\section*{Comments on the mask opening for a square membrane}

The line under comment gives the side $W$ of the square back-side mask opening that produces a membrane of side $a$ and thickness $h$ in a (100) wafer of thickness $H$:
\begin{equation}
W=a+(H-h)\left[\sqrt2-\sqrt6\,\frac{R_{111}}{R_{100}}\right].
\label{eq:result}
\end{equation}
Here $R_{100}$ and $R_{111}$ are etch rates, each measured along the normal of its plane. The side $a$ is measured on the flat floor of the etched cavity. A second line says that at fixed $W$ and $h$, in the limit $R_{111}/R_{100}\to0$, a thickness error $dH$ changes $a$ by $-\sqrt2\,dH$.

\paragraph{Comment 1: the premises.}
\begin{enumerate}
\item The wafer is a cubic crystal with flat, parallel faces. The crystal axes are named so that the depth direction is $[001]$. The mask edges run along $[110]$ and $[1\bar10]$.
\item The floor recedes at the constant rate $R_{100}$, and all four side walls recede at the constant rate $R_{111}$. The mask stays flat and is not etched, and the front face is protected.
\item From the start, the cavity is bounded by the mask plane, one floor parallel to the wafer face, and four $\{111\}$ walls that lean inward with depth. At time $t=0$ each wall plane passes through its mask edge.
\item The etch ends when the floor reaches the depth
\begin{equation}
d=H-h,\qquad\text{that is, at}\qquad t=\frac{d}{R_{100}} .
\label{eq:depth}
\end{equation}
\end{enumerate}

\paragraph{Comment 2: why the walls fit a square opening.}
The four wall normals that point into the crystal and have a positive depth component are $(1,1,1)$, $(-1,-1,1)$, $(1,-1,1)$ and $(-1,1,1)$. Their components in the wafer plane are $(1,1,0)$, $(-1,-1,0)$, $(1,-1,0)$ and $(-1,1,0)$. These have equal lengths and point in four directions at right angles to one another. The direction $[1\bar10]$ is perpendicular to both $(0,0,1)$ and $(1,1,1)$, so the floor and the wall $(111)$ meet along it. The same holds for the other walls with their own edges. Each wall therefore meets the wafer face parallel to a mask edge. By premise 2 all four walls move equally, so a square opening gives a square floor, and one cross-section perpendicular to a mask edge suffices.

\paragraph{Comment 3: where the square roots come from.}
The angle $\theta$ between floor and wall is the angle between their normals:
\begin{equation}
\cos\theta=\frac{(0,0,1)\cdot(1,1,1)}{1\cdot\sqrt3}=\frac1{\sqrt3},\qquad
\sin\theta=\sqrt{1-\frac13}=\sqrt{\frac23},\qquad
\tan\theta=\sqrt2 .
\label{eq:angle}
\end{equation}
This is $\theta=$ 54.74 degrees. In the cross-section, let $x$ run from the centre of the opening toward the right mask edge, and let $z$ run from the back face into the wafer. The right wall then has the unit normal
\begin{equation}
\mathbf n=(\sin\theta,\cos\theta),
\label{eq:normal}
\end{equation}
which points from the cavity into the crystal.

\paragraph{Comment 4: the wall's motion along its normal and along the mask.}
The wall starts through the point $(W/2,0)$. After time $t$ it has moved by $R_{111}t$ along $\mathbf n$, so its points satisfy
\begin{equation}
\left(x-\frac W2\right)\sin\theta+z\cos\theta=R_{111}t .
\label{eq:wall}
\end{equation}
At $z=0$ this gives the undercut $u$, the distance by which the wall has moved beneath the mask:
\begin{equation}
u=\frac{R_{111}t}{\sin\theta}=\sqrt{\frac32}\,R_{111}t .
\label{eq:undercut}
\end{equation}
The normal displacement is the projection $u\sin\theta$ of the lateral one. The lateral displacement is therefore obtained by dividing by $\sin\theta$, not by multiplying.

\paragraph{Comment 5: why the younger part of the wall has not lagged behind.}
A strip of wall near the floor was uncovered later than a strip near the mask and has been etched for a shorter time. Equation \eqref{eq:wall} nevertheless gives both the same normal displacement. To see why, let the floor edge move with velocity $\mathbf v=(v_x,v_z)$. The edge lies on the floor, so $v_z=R_{100}$. It also lies on the wall, so its velocity component along $\mathbf n$ is $R_{111}$:
\begin{equation}
v_x\sin\theta+R_{100}\cos\theta=R_{111}
\quad\Longrightarrow\quad
v_x=\frac{R_{111}-R_{100}\cos\theta}{\sin\theta}
=\sqrt{\frac32}\,R_{111}-\frac{R_{100}}{\sqrt2}.
\label{eq:edge}
\end{equation}
A strip uncovered at time $s$ starts at the displacement $\mathbf v s$ from the mask edge. It then recedes along $\mathbf n$ for the time $t-s$. Its total displacement along $\mathbf n$ is
\begin{equation}
\mathbf n\cdot\left[\mathbf v s+\mathbf n R_{111}(t-s)\right]
=R_{111}s+R_{111}(t-s)=R_{111}t .
\end{equation}
The time $s$ cancels. The strip is born on a plane that has already moved by $R_{111}s$, and this makes up for its shorter exposure. The wall stays planar.

\paragraph{Comment 6: from the wall to the opening.}
At the end of the etch the floor edge lies at $x=a/2$, $z=d$. Inserting this point into \eqref{eq:wall} and dividing by $\sin\theta$ gives
\begin{equation}
\frac a2=\frac W2+\frac{R_{111}t}{\sin\theta}-\frac{d}{\tan\theta}.
\label{eq:half}
\end{equation}
Multiply by 2 and insert \eqref{eq:angle}. Since $2/\tan\theta=\sqrt2$ and $2/\sin\theta=2\sqrt{3/2}=\sqrt6$,
\begin{equation}
a=W-\sqrt2\,d+\sqrt6\,R_{111}t .
\label{eq:side}
\end{equation}
With $t=d/R_{100}$ from \eqref{eq:depth},
\begin{equation}
a=W-d\left[\sqrt2-\sqrt6\,\frac{R_{111}}{R_{100}}\right].
\label{eq:forward}
\end{equation}
Solving for $W$ and writing $d=H-h$ gives \eqref{eq:result}.

\paragraph{Comment 7: why wall etching makes the mask opening smaller.}
The mask opening $W$ differs from the mouth of the cavity, which has the width $W+2u$. From \eqref{eq:undercut} and \eqref{eq:side},
\begin{equation}
W+2u=W+\sqrt6\,R_{111}t=a+\sqrt2\,d .
\label{eq:mouth}
\end{equation}
For a given membrane and depth, the slope of the walls fixes the mouth, whatever the value of $R_{111}$. The undercut supplies the part $2u$ of this width, and the mask has to supply the rest. This explains the minus sign in front of $\sqrt6$ in \eqref{eq:result}.

\paragraph{Comment 8: whether the floor survives until the end.}
At an earlier time $t'$ the floor has the side
\begin{equation}
b(t')=W-\left(\sqrt2\,R_{100}-\sqrt6\,R_{111}\right)t' .
\end{equation}
For $R_{111}/R_{100}<1/\sqrt3$ the bracket is positive and $b$ falls with time. It ends at $a>0$, so it was positive throughout. A design with positive $a$ therefore cannot close into a pyramid before the floor reaches its depth.

\paragraph{Comment 9: what premise 3 asks of other planes.}
Consider a plane that also starts through the mask edge, has the normal $\mathbf m=(\sin\varphi,\cos\varphi)$ with $0<\varphi<\theta$, and recedes at the rate $R(\varphi)$. Its inclination lies between those of floor and wall. The cavity's cross-section is convex, and its farthest point in the direction $\mathbf m$ is the floor edge. The plane leaves the cavity uncut if it moves at least as fast as this edge does along $\mathbf m$. With \eqref{eq:edge},
\begin{equation}
R(\varphi)\ \ge\ \mathbf v\cdot\mathbf m
=\frac{R_{100}\sin(\theta-\varphi)+R_{111}\sin\varphi}{\sin\theta}.
\label{eq:hidden}
\end{equation}
A slower plane would cut off the floor edge and replace it by a new facet. Premise 3 thus includes condition \eqref{eq:hidden} for all these inclinations.

\paragraph{Comment 10: what is held fixed when the thickness is wrong.}
The effect of a thickness error $dH$ depends on how the etch is ended. Three cases follow from \eqref{eq:side}, with the mask opening $W$ fixed in each and a floor of positive side remaining.

\emph{Stop on arrival.} The etch runs until the membrane has the thickness $h$, so a thicker wafer is etched for longer. Equation \eqref{eq:forward} gives
\begin{equation}
da=-\left[\sqrt2-\sqrt6\,\frac{R_{111}}{R_{100}}\right]dH
=-\sqrt2\left[1-\sqrt3\,\frac{R_{111}}{R_{100}}\right]dH .
\label{eq:error}
\end{equation}
In the limit $R_{111}/R_{100}\to0$ this becomes $da=-\sqrt2\,dH$, the second line under comment. The relative correction to that limit is $\sqrt3\,R_{111}/R_{100}$. Since \eqref{eq:forward} is linear in $H$, the relation also holds for a finite error.

\emph{Fixed time with an etch stop.} Let the membrane be a layer of thickness $h$ that does not etch, and let the time $t$ suffice for the floor to reach it in either wafer. The walls keep receding after the floor has stopped, and \eqref{eq:side} holds with the full time $t$. At fixed $t$ it gives $da=-\sqrt2\,dH$ for any $R_{111}$. Each additional time $dt$ widens the membrane by $\sqrt6\,R_{111}\,dt$.

\emph{Fixed time without an etch stop.} The depth $d=R_{100}t$ is then the same in both wafers, and so is $a$. The whole error goes into the membrane thickness: $dh=dH$.

\paragraph{Comment 11: numbers for a microphone membrane.}
A model wafer of thickness $H=$ 380 $\mu$m is to carry a microphone membrane of side $a=$ 1000 $\mu$m and thickness $h=$ 5 $\mu$m. The rates are assumed to be $R_{100}=$ 20 nm/s and $R_{111}=$ 0.2 nm/s, and premises 1 to 4 are taken to hold. The results belong to this model.

The etch depth is $d=$ 375 $\mu$m, and the etch takes 18750 s. Equation \eqref{eq:result} gives the mask opening
\begin{equation}
W= 1521.1\ \mu\mathrm{m}.
\end{equation}
With $R_{111}$ set to zero the same equation would give 1530.3 $\mu$m. The difference of 9.2 $\mu$m is the undercut $u=$ 4.6 $\mu$m counted on both sides, as \eqref{eq:mouth} requires.

Compared with the mouth of the cavity, whose width $W+2u$ stays the same, the mask opening $W$ shrinks linearly as the walls etch faster. Both widths are plotted against $R_{111}$ for fixed $a=$ 1000 $\mu$m, $H=$ 380 $\mu$m, $h=$ 5 $\mu$m and $R_{100}=$ 20 nm/s, and the gap between them is $2u$. At $R_{111}=R_{100}/\sqrt3=$ 11.5 nm/s the mask opening has fallen to the membrane side $a$.

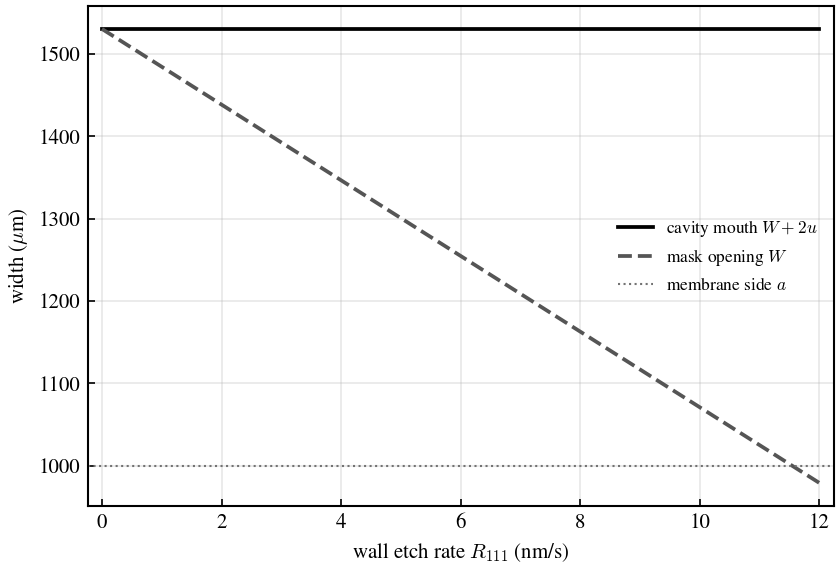

Now let the same mask be used on a wafer that is 5 $\mu$m thicker, with the etch again stopped when the membrane has the thickness $h$. By \eqref{eq:error} the side of the membrane shrinks by 6.95 $\mu$m, to 993.1 $\mu$m. The limit $R_{111}/R_{100}\to0$ of the error formula gives a shrinkage of 7.07 $\mu$m.